# Which steps repel which? Margin comments on the cubic coefficient

**The result.** A vicinal surface has slope $p=h/L$, with step height $h$ and mean step spacing $L$. Its free energy per projected area is $f(p)=f_0+\beta p/h+g\,p^3$, where $\beta$ is the free energy per length of an isolated step. For steps of stiffness $B$ that cannot cross and that repel with energy $A/L^2$ per length, $A\ge 0$,

$$g=\frac{\pi^2(kT)^2}{24\,B\,h^3}\left[1+\sqrt{1+\frac{4AB}{(kT)^2}}\,\right]^2 .$$

The assumption examined here is hidden in the word "repel": every pair of steps interacts, not just neighbours.

**Margin, at "steps are fermions".** Let step $i$ follow $x_i(y)$, with $y$ along the steps. Beyond the isolated-step term, its energy per length is $\tfrac B2(dx_i/dy)^2$ plus the repulsion, taken between points at equal $y$. Over a length $s$ a free step wanders by a Gaussian displacement of variance $kTs/B$. Adding the step from $y$ to $y+s$ therefore acts as $e^{-sH/kT}$ with

$$H=-\frac{(kT)^2}{2B}\sum_i\partial_i^2+V .$$

For long steps the lowest eigenvalue $E$ of $H$ is the free energy per length along $y$. Non-crossing makes the eigenfunction vanish wherever two steps meet.

**Margin, at "the ground state is known".** This is where the assumption enters. Put $N$ steps on a ring of circumference $\ell=NL$ and let each pair interact through all periodic images. Since $\sum_m (x+m\ell)^{-2}=\kappa^2/\sin^2\kappa x$ with $\kappa=\pi/\ell$,

$$V_{\rm all}=A\kappa^2\sum_{i<j}\frac{1}{\sin^2\kappa(x_i-x_j)} .$$

For ordered steps try $\Psi=\prod_{i<j}\left[\sin\kappa(x_j-x_i)\right]^\lambda$. Differentiating twice produces products $\cot\kappa(x_i-x_j)\cot\kappa(x_i-x_k)$. For each triple of steps, the three such products add up to $-1$, because $\cot a\cot b+\cot b\cot c+\cot c\cot a=1$ when $a+b+c=0$. Hence

$$\frac{1}{\Psi}\sum_i\partial_i^2\Psi=2\lambda(\lambda-1)\kappa^2\sum_{i<j}\frac{1}{\sin^2\kappa(x_i-x_j)}-\frac{\lambda^2\kappa^2}{3}N(N^2-1).$$

The position-dependent terms in $H\Psi$ cancel if

$$\lambda(\lambda-1)=\frac{AB}{(kT)^2},\qquad \lambda=\tfrac12\left[1+\sqrt{1+4AB/(kT)^2}\right].$$

The root with $\lambda\ge1$ vanishes at contact, and $\Psi$ has no node between ordered steps, so it is the ground state. As $N\to\infty$ at fixed $L$,

$$\frac{E}{\ell}\to\frac{\pi^2\lambda^2(kT)^2}{6B\,L^3},$$

and $1/L=p/h$ gives the stated $g$. The triple products are cancelled by a constant, but the $1/\sin^2$ terms appear for all pairs. If distant pairs do not interact, $\Psi$ no longer solves the problem.

**Margin, at "what if only neighbours interact?"** Let $d_i$ be the gap in front of step $i$ and set $V_{\rm nn}=A\sum_i d_i^{-2}$. Rescaling all positions by $L$ shows that the energy per step still goes as $L^{-2}$. The cubic law survives, with a new coefficient $g_{\rm nn}$.

Let $x_{i,n}$ be the distance from step $i$ to the $n$-th step ahead, a sum of $n$ consecutive gaps. Then $V_{\rm all}$ is the sum of $A/x_{i,n}^2$ over $i$ and $n$, with $n$ running round the ring repeatedly and multiples of $N$ omitted, since these would pair a step with itself. The function $1/x^2$ is convex for $x>0$, and the mean of $x_{i,n}$ over $i$ is $nL$. Therefore

$$\sum_i\frac1{x_{i,n}^2}\ \ge\ \frac{N}{n^2L^2}.$$

Summing over $n\ge2$ gives, for every arrangement of the steps,

$$V_{\rm nn}\le V_{\rm all}-\left(\frac{\pi^2}{6}-1\right)\frac{NA}{L^2}+\frac{\pi^2}{6}\frac{NA}{\ell^2}.$$

The last term repairs the omitted multiples of $N$. Divided by $\ell$, it vanishes as $N\to\infty$. Lowering a potential everywhere cannot raise the lowest eigenvalue, so

$$g_{\rm nn}\le g+\Delta g,\qquad \Delta g=-\left(\frac{\pi^2}{6}-1\right)\frac{A}{h^3},\qquad \frac{\Delta g}{g}=-\left(1-\frac{6}{\pi^2}\right)\frac{\lambda-1}{\lambda}.$$

This $\Delta g$ is the first correction: the repulsion of all non-neighbours, evaluated at equal spacing.

**Margin, at "how much is left over?"** Convexity also works within one distance. Since $x_{i,n}/n$ is a mean of $n$ gaps, $n^2/x_{i,n}^2$ is at most the mean of their inverse squares. Summing over $i$ and $n$ gives $V_{\rm all}\le(\pi^2/6)V_{\rm nn}$. The neighbour model thus lies above an all-pairs model of reduced strength $A'$, where $A=(\pi^2/6)A'$:

$$g_{\rm nn}\ge\frac{\pi^2(kT)^2\lambda'^2}{6Bh^3},\qquad \lambda'(\lambda'-1)=\frac{A'B}{(kT)^2}.$$

Using $\lambda^2=\lambda+AB/(kT)^2$, and the same relation for $\lambda'$, the gap between the two bounds is $\pi^2(kT)^2(\lambda-\lambda')/(6Bh^3)$. For $AB\gg(kT)^2$ this gap grows as $\sqrt A$, while $\Delta g$ grows as $A$. The first correction then dominates, and $g/g_{\rm nn}\to\pi^2/6$.

$AB/(kT)^2$ is varied in the plot of the two bounds on $g_{\rm nn}/g$, which depend on no other parameter. The bounds nearly coincide for weak repulsion, separate at intermediate strength, and close up again as both approach $6/\pi^2$.

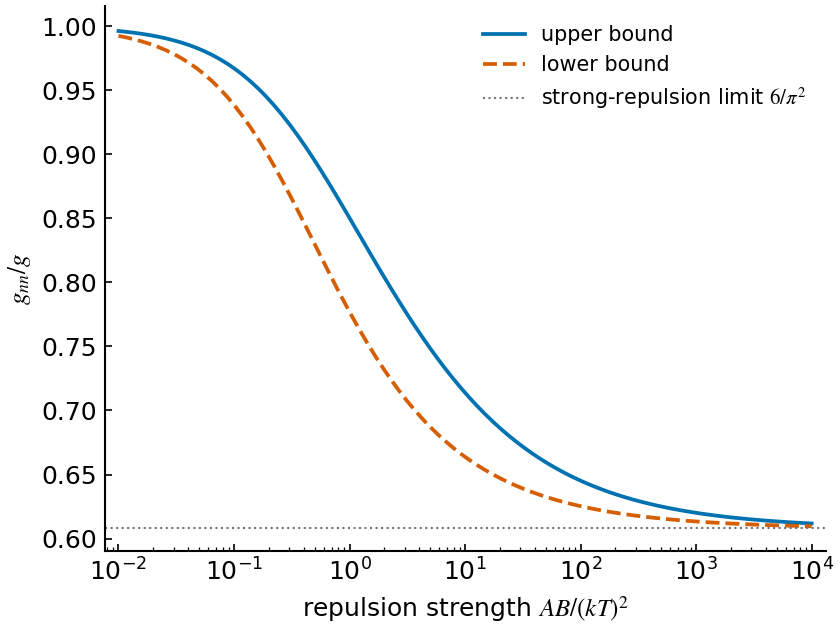

**Margin, at "insert numbers".** Take a model crystallite of a wiring metal at 400 K, with assumed stiffness $B=$ 200 meV/nm, assumed repulsion $A=$ 10 meV nm and assumed step height $h=$ 0.3 nm. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| $AB/(kT)^2$ | 1.68 |
| $\lambda$ | 1.89 |
| $g$, all pairs | 1.29 eV/nm² |
| $\Delta g$ | −0.239 eV/nm² |
| upper bound on $g_{\rm nn}$ | 1.05 eV/nm² |
| lower bound on $g_{\rm nn}$ | 0.960 eV/nm² |

The first correction lowers $g$ by 18.5 %. The full reduction lies between that value and 25.8 %.

**Margin, at "the profile near the facet edge".** Let the facet end at $x=0$ along a straight edge, let the height $z$ fall for $x>0$, and put $p=-dz/dx$. Apply $f(p)$ locally, which presumes that the slope changes little over one step spacing. Minimising $\int(f-\mu z)\,dx$, where the multiplier $\mu$ fixes the volume, gives $d f'(p)/dx=\mu$. With $p=0$ at the edge,

$$3g\,p^2=\mu x,\qquad z(0)-z(x)=\frac23\sqrt{\frac{\mu}{3g}}\;x^{3/2}.$$

The exponent $3/2$ is the same in both models, while the prefactor depends on $g$. At equal $A$, $B$, $h$, $T$, $\mu$ and $x$, the neighbour model is steeper by a factor $\sqrt{g/g_{\rm nn}}$, which here lies between 1.11 and 1.16.

**Margin, at "so $A$ follows from the profile".** Suppose $g$ has been found from a profile with known $\mu$, and $B$, $h$ and $T$ are known. The two models then assign different repulsions to the same $g$. The lower bound on $g_{\rm nn}$ implies $A_{\rm nn}\le(\pi^2/6)A_{\rm all}$. For the value of $g$ in the table, the upper bound requires $A_{\rm nn}$ to be at least 1.42 times $A_{\rm all}$, and the ceiling $\pi^2/6$ is 1.64. A quoted $A$ therefore needs the set of interacting pairs stated beside it.